# Corrugation decay for an s-wave tip: a two-state model

**Conventions.** The surface normal is $z$, the vacuum region is $z>0$, and the potential there is flat at height $\phi$ above the Fermi level $E_F$. Hence $\kappa=\sqrt{2m\phi}/\hbar$. For an s-wave tip at small bias and low temperature, the Tersoff–Hamann result makes the current proportional to the local density of states (LDOS) $\rho$ at $E_F$, taken at the tip's centre of curvature. That centre lies at $z=R+d$, with $R$ the tip radius and $d$ the gap to the plane $z=0$.

## General statement

A plane wave with lateral wavevector $\mathbf p$ decays as $e^{-z\sqrt{\kappa^2+p^2}}$. The LDOS component $\mathbf G$ comes from pairs $\mathbf p$, $\mathbf p-\mathbf G$. By the triangle inequality for the vectors $(\kappa,\mathbf p)$ and $(\kappa,\mathbf G-\mathbf p)$,

$$\sqrt{\kappa^2+p^2}+\sqrt{\kappa^2+|\mathbf G-\mathbf p|^2}\;\ge\;2q,\qquad q=\sqrt{\kappa^2+G^2/4},$$

with equality at $\mathbf p=\mathbf G/2$. The uniform component decays at the rate $2\kappa$ or faster. If one state at $E_F$ contains the plane wave $\mathbf p=0$ and another contains both $\mathbf p=\pm\mathbf G/2$, the slowest terms of the two components have a ratio proportional to $e^{-\beta z}$, with

$$\beta=2\sqrt{\kappa^2+G^2/4}-2\kappa .$$

## Smallest model

Keep one state for each of the two slowest terms, both at $E_F$:

$$\psi_0=e^{-\kappa z},\qquad \psi_1=\sqrt2\,\cos(Gx/2)\,e^{-qz}.$$

Both solve the vacuum Schrödinger equation. With weights $A$ and $B$,

$$\rho=A\,e^{-2\kappa z}+B\,(1+\cos Gx)\,e^{-2qz}.$$

At constant current the crest is at $x=0$ and the trough at $x=\pi/G$, where $\psi_1$ vanishes. Equating $\rho$ at the two points gives the corrugation $\Delta=z_\text{crest}-z_\text{trough}$ in closed form, with $z=z_\text{crest}$:

$$\Delta=\frac{1}{2\kappa}\ln\!\left(1+\frac{2B}{A}e^{-\beta z}\right)\;\to\;\frac{B}{\kappa A}\,e^{-\beta z}\quad(\beta z\to\infty).$$

The tail has the decay rate of the general statement.

## Gaussian blurring

For $G\ll2\kappa$, $\beta\to G^2/(4\kappa)$. A Gaussian of variance $\sigma^2$ multiplies $\cos Gx$ by $e^{-G^2\sigma^2/2}$, so matching the exponents gives

$$\sigma^2=\frac{R+d}{2\kappa},\qquad \text{FWHM}=2\sqrt{\ln2}\,\sqrt{\frac{R+d}{\kappa}},$$

where $2\sqrt{\ln 2}=$ 1.67.

## Numbers for a model triangular lattice

The atomic spacing of the model surface is assumed to be $a=$ 2.9 Å. The triangular lattice has shortest $G=4\pi/(\sqrt3a)=$ 2.50 Å⁻¹; the model keeps one of its three directions. Further assumed parameters are $\phi=$ 4 eV, $B/A=$ 1, $R=$ 2 Å, and gaps $d$ of 3 and 5 Å at the crest. Then $\kappa=$ 1.02 Å⁻¹ and $\beta=$ 1.18 Å⁻¹, whereas $G^2/(4\kappa)=$ 1.53 Å⁻¹.

| $R+d$ (Å) | $\Delta$, closed form (Å) | tail with $\beta$ (Å) | tail with $G^2/(4\kappa)$ (Å) |
|---|---|---|---|
| 5.00 | 0.00260 | 0.00261 | 4.71 × 10⁻⁴ |
| 7.00 | 2.44 × 10⁻⁴ | 2.44 × 10⁻⁴ | 2.22 × 10⁻⁵ |

Here $G>2\kappa$, so the premise of the Gaussian form is not met, and that form gives too small a corrugation at both heights. At the smaller height its FWHM is 3.68 Å, wider than the row spacing $2\pi/G=$ 2.51 Å. For this lattice, use the full $\beta$; keep the Gaussian width for components with $G\ll2\kappa$.

The lateral wavevector $G$ is varied at fixed $\phi=$ 4 eV, and the full decay rate $\beta$ is plotted together with its Gaussian form $G^2/(4\kappa)$. The two curves merge at small $G$ and separate as $G$ grows. At $G=2\kappa$ the Gaussian form is already too large by a factor of 1.21, and at the $G$ of the model lattice by a factor of 1.29.

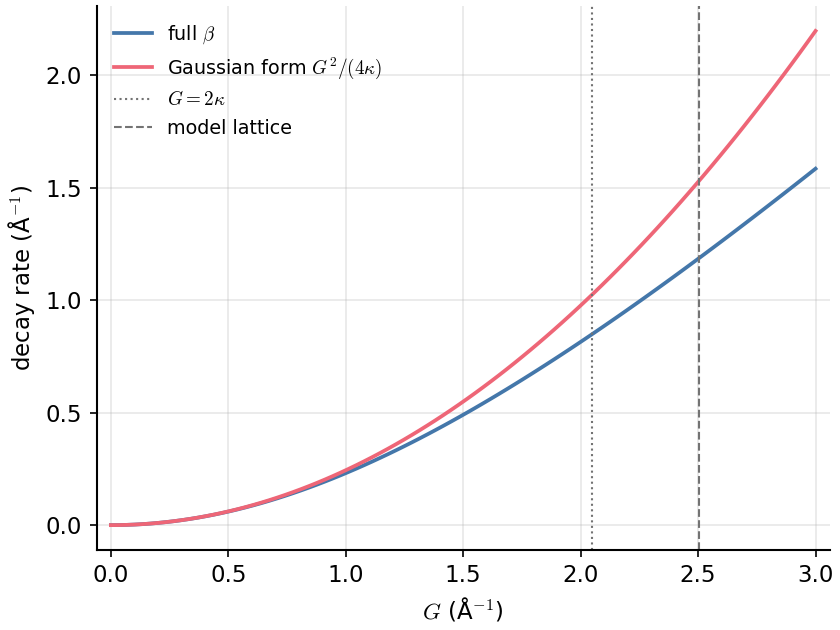

